# Thermal expansion of copper fill in an oxide: limits and scaling of the Levin relation

## 1. Premises and conventions

- Phase 1 is the dielectric, phase 2 is copper, and $f$ is the copper volume fraction, $0<f<1$.
- Each phase is isotropic and linear elastic, with bulk modulus $K_i>0$, shear modulus $G_i>0$ and linear expansion coefficient $\alpha_i$.
- Bonding is perfect and strains are small. The temperature change $\theta$ is uniform, and the coefficients are constant over it.
- The composite is macroscopically isotropic, with effective bulk modulus $K_*$ and linear expansion $\alpha_*$.
- Tension is positive. $\Delta\alpha=\alpha_2-\alpha_1$, and $K_1\neq K_2$ unless stated.

A hydrostatic stress $\sigma$ and a temperature change $\theta$ give phase $i$ the linear strain

$$e_i=\frac{\sigma}{3K_i}+\alpha_i\theta .$$

## 2. The relation

**Step 1.** Heat by $\theta$ and load the boundary with the hydrostatic stress $\sigma_0$ that makes $e_1=e_2$:

$$\sigma_0=-\frac{3\,\Delta\alpha\,\theta}{1/K_2-1/K_1}.$$

The uniform stress is in equilibrium and the uniform strain is compatible. Tractions and displacements match at every interface, whatever its shape. This is therefore the solution for any microgeometry.

**Step 2.** Remove $\sigma_0$ at fixed temperature. The composite strain changes by $-\sigma_0/(3K_*)$.

**Step 3.** The remainder is the free thermal strain:

$$\alpha_*\theta=\alpha_1\theta+\frac{\sigma_0}{3}\left(\frac1{K_1}-\frac1{K_*}\right).$$

Inserting $\sigma_0$ gives the Levin relation

$$\boxed{\;\alpha_*=\alpha_1+\Delta\alpha\,s,\qquad s=\frac{1/K_*-1/K_1}{1/K_2-1/K_1}\;}$$

The number $s$ is the weight of copper in the expansion: $\alpha_*=(1-s)\alpha_1+s\,\alpha_2$.

## 3. Dimensional analysis

The inputs are two expansions (inverse temperature), four moduli (pressure), $f$ and dimensionless shape descriptors. Hence

$$\frac{\alpha_*}{\alpha_2}=F\!\left(\frac{\alpha_1}{\alpha_2},\frac{K_2}{K_1},\frac{G_1}{K_1},\frac{G_2}{K_1},f,\text{shape}\right).$$

Consequences:

- No length can be formed from the inputs. Scaling all features by one factor leaves $\alpha_*$ unchanged.
- The Levin relation makes $F$ linear in $\alpha_1/\alpha_2$. Shear moduli, $f$ and shape enter through the single ratio $K_*/K_1$.

## 4. One stiffness scale for the geometry

### Coated spheres

Take a copper core in a dielectric shell of outer radius 1, with core volume share $f$. Spheres of this kind, in sizes down to zero, fill space. In the shell $u=Br+C/r^2$ and $\sigma_r=3K_1B-4G_1C/r^3$. Write $Y=4G_1/3$. Without heating, continuity at the core gives

$$C=-fB\,\frac{K_2-K_1}{K_2+Y}.$$

At the outer surface $K_*=(K_1B-YC)/(B+C)$, so that

$$\frac1{K_*+Y}=\frac{1-f}{K_1+Y}+\frac{f}{K_2+Y}. \tag{A}$$

Exchanging the phases gives the same form with $Y=4G_2/3$.

### Any geometry

Use (A) as the definition of $Y$ for a given $K_*$. With $\langle\cdot\rangle$ the volume average,

$$\frac{dK_*}{dY}=\frac{\langle (K+Y)^{-2}\rangle}{\langle (K+Y)^{-1}\rangle^{2}}-1>0 ,$$

so each $K_*$ between its end values belongs to one $Y$:

- $Y=0$ is the Reuss value, $1/K_*=\langle1/K\rangle$.
- $Y\to\infty$ is the Voigt value, $K_*=\langle K\rangle$.

The Voigt–Reuss bounds hold for perfectly bonded phases, so $0\le Y\le\infty$. For statistically isotropic mixtures of isotropic phases the Hashin–Shtrikman bounds narrow this to

$$\tfrac43\min(G_1,G_2)\le Y\le\tfrac43\max(G_1,G_2).$$

### Weights

From (A), $K_*-K_1$ and $K_2-K_*$ stand in the ratio $f(K_1+Y):(1-f)(K_2+Y)$. The Levin relation gives

$$\frac{s}{1-s}=\frac{K_2(K_*-K_1)}{K_1(K_2-K_*)}=A\,\frac{f}{1-f},\qquad A=\frac{1+Y/K_1}{1+Y/K_2}. \tag{B}$$

Equivalently, each phase counts with its volume times $w_i=K_i/(K_i+Y)$, and $A=w_2/w_1$:

$$\alpha_*=\frac{(1-f)w_1\alpha_1+f\,w_2\alpha_2}{(1-f)w_1+f\,w_2}.$$

$A$ runs monotonically from 1 at $Y=0$ (volume rule of mixtures) to $K_2/K_1$ at $Y\to\infty$ (Turner's formula, weights $f_iK_i$). For $K_2>K_1$ copper thus counts at least its volume share, $s\ge f$.

## 5. Regimes and leading corrections

In each case the other quantities in (B), including $Y$, are held fixed.

### Copper fraction

Equation (B) reads $s=Af/[1+(A-1)f]$.

- Dilute copper, $f\to0$: $s=Af\,[1-(A-1)f+O(f^2)]$. The linear law $Af$ is $1+(A-1)f$ times $s$.
- Dilute dielectric, $h=1-f\to0$: $1-s=\dfrac hA\left[1+\dfrac{A-1}{A}h+O(h^2)\right]$.

The two end slopes, $A$ and $1/A$, are reciprocal at equal $Y$.

### Bulk moduli

The weight of a phase has two limits:

$$w_i=\frac{K_i}{Y}\left(1-\frac{K_i}{Y}+\dots\right)\ (K_i\ll Y),\qquad w_i=1-\frac{Y}{K_i}+\dots\ (K_i\gg Y).$$

- For $K_i\ll Y$ the weight of a phase is proportional to its bulk modulus.
- For $K_i\gg Y$ the weight of a phase saturates at 1.
- Rigid copper, $K_2\to\infty$: $A\to(1+Y/K_1)(1-Y/K_2)$ to first order in $Y/K_2$. The limit is finite.
- Vanishing $K_2$: $A\to(1+Y/K_1)K_2/Y\to0$, and $\alpha_*\to\alpha_1$. A pore filled with a solid of vanishing bulk modulus leaves the expansion of the frame unchanged.

### Nearly equal bulk moduli

For $K_2\to K_1$ the Levin quotient becomes $0/0$. Equation (B) resolves it:

$$s=f+f(1-f)\,\frac{Y}{K_1+Y}\,\frac{K_2-K_1}{K_1}+O\big((K_2-K_1)^2\big).$$

The limit is the volume rule of mixtures. Using a separately measured $K_*$ becomes ill-conditioned there:

$$\frac{\partial\alpha_*}{\partial\ln K_*}=\Delta\alpha\,\frac{K_1K_2}{K_*(K_2-K_1)} .$$

### Constraint stiffness

- Soft constraint, $Y\to0$: $A=1+Y(1/K_1-1/K_2)+O(Y^2)$.
- Stiff constraint, $Y\to\infty$: $A=\dfrac{K_2}{K_1}\left[1-\dfrac{K_2-K_1}{Y}+O(Y^{-2})\right]$.

### Expansion ratio

Let $\rho=\alpha_1/\alpha_2>0$. Then $\alpha_*/\alpha_2=s+\rho(1-s)$.

- $\rho\to0$: copper sets the value $s$, and the correction is $\rho(1-s)$.
- $\rho\to\infty$: the dielectric term $\rho(1-s)$ leads, and the correction is $s$.

## 6. Crossovers

| Parameter | Condition | Location |
|---|---|---|
| copper fraction | $s=1/2$ | $f=1/(1+A)$ |
| bulk modulus of phase $i$ | the two limits of $w_i$ meet | $K_i=Y$ |
| constraint stiffness | $A=\sqrt{K_2/K_1}$, the geometric mean of its end values | $Y=\sqrt{K_1K_2}$ |
| expansion ratio | equal contributions of both phases | $\rho=Af/(1-f)$, or $f=\rho/(\rho+A)$ |

**Spread between geometries.** Let $A$ lie between $A_-$ and $A_+$ at given $f$. The difference $s_+-s_-$ vanishes at $f=0$ and $f=1$. Its derivative with respect to $f/(1-f)$ vanishes once, at $f/(1-f)=1/\sqrt{A_-A_+}$. There

$$(s_+-s_-)_{\max}=\frac{\sqrt{A_+}-\sqrt{A_-}}{\sqrt{A_+}+\sqrt{A_-}} .$$

## 7. Mean stress in the copper

Let $\bar\sigma_i$ be the phase average of one third of the stress trace. A free boundary requires $f\bar\sigma_2+(1-f)\bar\sigma_1=0$. Averaging the strain trace gives

$$\alpha_*\theta=\langle\alpha\rangle\theta+\frac{f\bar\sigma_2}{3}\left(\frac1{K_2}-\frac1{K_1}\right).$$

With $s-f$ from (B),

$$\bar\sigma_2=-\frac{3\,\Delta\alpha\,\theta\,(1-f)}{\dfrac{1-f}{K_2}+\dfrac f{K_1}+\dfrac1Y}. \tag{C}$$

- $f\to0$: $\bar\sigma_2\to-3\Delta\alpha\,\theta\,K_2Y/(K_2+Y)$. The softer of $K_2$ and $Y$ controls the stress, with the crossover at $K_2=Y$. $K_1$ drops out at fixed $Y$.
- $f\to1$: $\bar\sigma_2\to-3\Delta\alpha\,\theta\,(1-f)K_1Y/(K_1+Y)$.
- $Y\to0$: $\bar\sigma_2\to-3\Delta\alpha\,\theta\,(1-f)Y$, which vanishes with the constraint.

## 8. Numbers for a model copper–oxide fill

**Copper.** The compiled room-temperature constants are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (Blaschke). The compiled expansion is 16.5 ppm/K at 293 K (Kaye and Laby Online). The copper phase is modelled as isotropic, with

$$K_2=\frac{C_{11}+2C_{12}}3,\qquad G_2=\frac{C_{11}-C_{12}+3C_{44}}5 ,$$

the second being the Voigt average. This gives $K_2=$ 137 GPa and $G_2=$ 54.8 GPa.

**Dielectric.** A model oxide stands in the place of SiO2, with assumed $K_1=$ 36 GPa, assumed $G_1=$ 30 GPa and assumed $\alpha_1=$ 0.5 ppm/K. The results below belong to this model.

### Position among the regimes

| Quantity | Lower bound, $Y=4G_1/3$ | Upper bound, $Y=4G_2/3$ |
|---|---|---|
| $Y$ (GPa) | 40 | 73.1 |
| $A$ | 1.63 | 1.98 |
| $f$ at $s=1/2$ | 0.380 | 0.336 |
| $f$ at equal contributions | 0.0182 | 0.0151 |

Here $K_1<Y<K_2$ across the whole range: the oxide lies on the low-$K_i$ side of its crossover and copper on the high-$K_i$ side. The midpoint $\sqrt{K_1K_2}=$ 70.2 GPa falls between the two values of $Y$. The allowed range of $Y$ therefore includes the crossover between the rule of mixtures ($A=1$) and Turner's formula ($A=$ 3.80).

On the lower bound, the linear law $s\approx Af$ is 10 % too high at $f=$ 0.158.

### Effective expansion

Values of $\alpha_*$ in ppm/K:

| $f$ | Rule of mixtures | Lower bound | Upper bound | Turner |
|---|---|---|---|---|
| 0.1 | 2.10 | 2.96 | 3.38 | 5.25 |
| 0.3 | 5.30 | 7.09 | 7.84 | 10.4 |
| 0.6 | 10.1 | 11.9 | 12.5 | 14.1 |

The largest spread between the Hashin–Shtrikman bounds is 0.760 ppm/K, at $f=$ 0.358. Between the rule of mixtures and Turner's formula it is 5.15 ppm/K.

The two Hashin–Shtrikman curves form a narrow band between the rule of mixtures and Turner's formula. The plot shows $\alpha_*$ against $f$ for the model fill, with the expansions and moduli of both phases held fixed, among them $K_1=$ 36 GPa and $K_2=$ 137 GPa.

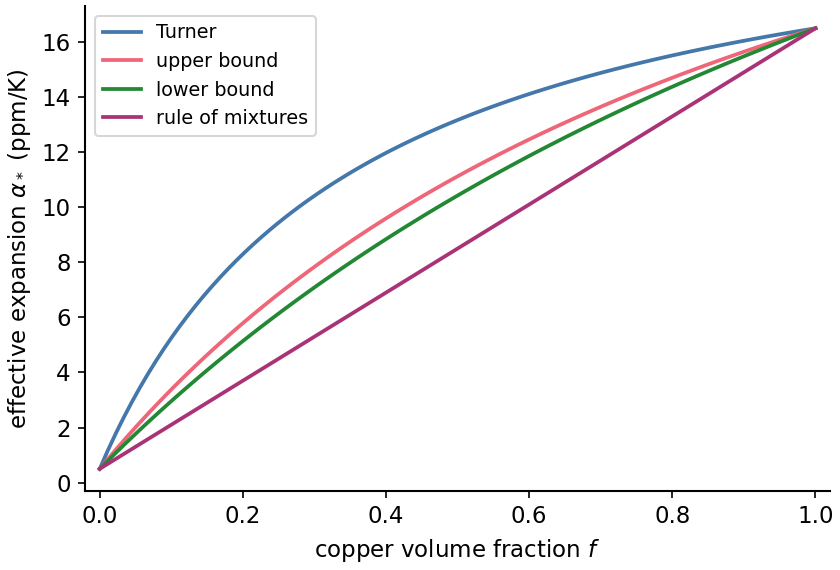

### From bulk modulus to expansion

At $f=$ 0.3 the lower bound has $K_*=$ 51.7 GPa. A relative error of 1 % in this $K_*$ shifts the Levin value of $\alpha_*$ by 0.151 ppm/K, to first order.

### A third geometry

Take a sphere with three concentric parts: a copper core up to volume share 0.15, oxide up to 0.85, and copper outside. The copper fraction is again 0.3. Each layer has $u=Br+C/r^2$, with $C=0$ in the core. Matching $u$ and $\sigma_r$ at both interfaces under an outer load gives $K_*=$ 52.8 GPa. The Levin relation then gives $\alpha_*=$ 7.41 ppm/K. Solving the same layers for free heating, with $K_i(B-\alpha_i\theta)$ in place of $K_iB$ in the stress, reproduces this value. Through (A), the geometry has $Y=$ 52.3 GPa, between the two bounds.

### Stress after cooling

For free cooling by 100 K at $f=$ 0.3, with both phases remaining elastic, (C) gives a mean copper stress of 87.4 MPa on the lower bound and 124 MPa on the upper. Both are tensile, since copper contracts more than the oxide.

### Fraction for a target expansion

Inverting (B) gives

$$f=\frac{s}{s+A(1-s)},\qquad s=\frac{\alpha_*-\alpha_1}{\Delta\alpha}.$$

A target of 3 ppm/K needs $f=$ 0.102 on the lower bound and $f=$ 0.0857 on the upper. The rule of mixtures would ask for $f=$ 0.156. The stiffer phase needs less volume than its share in the expansion.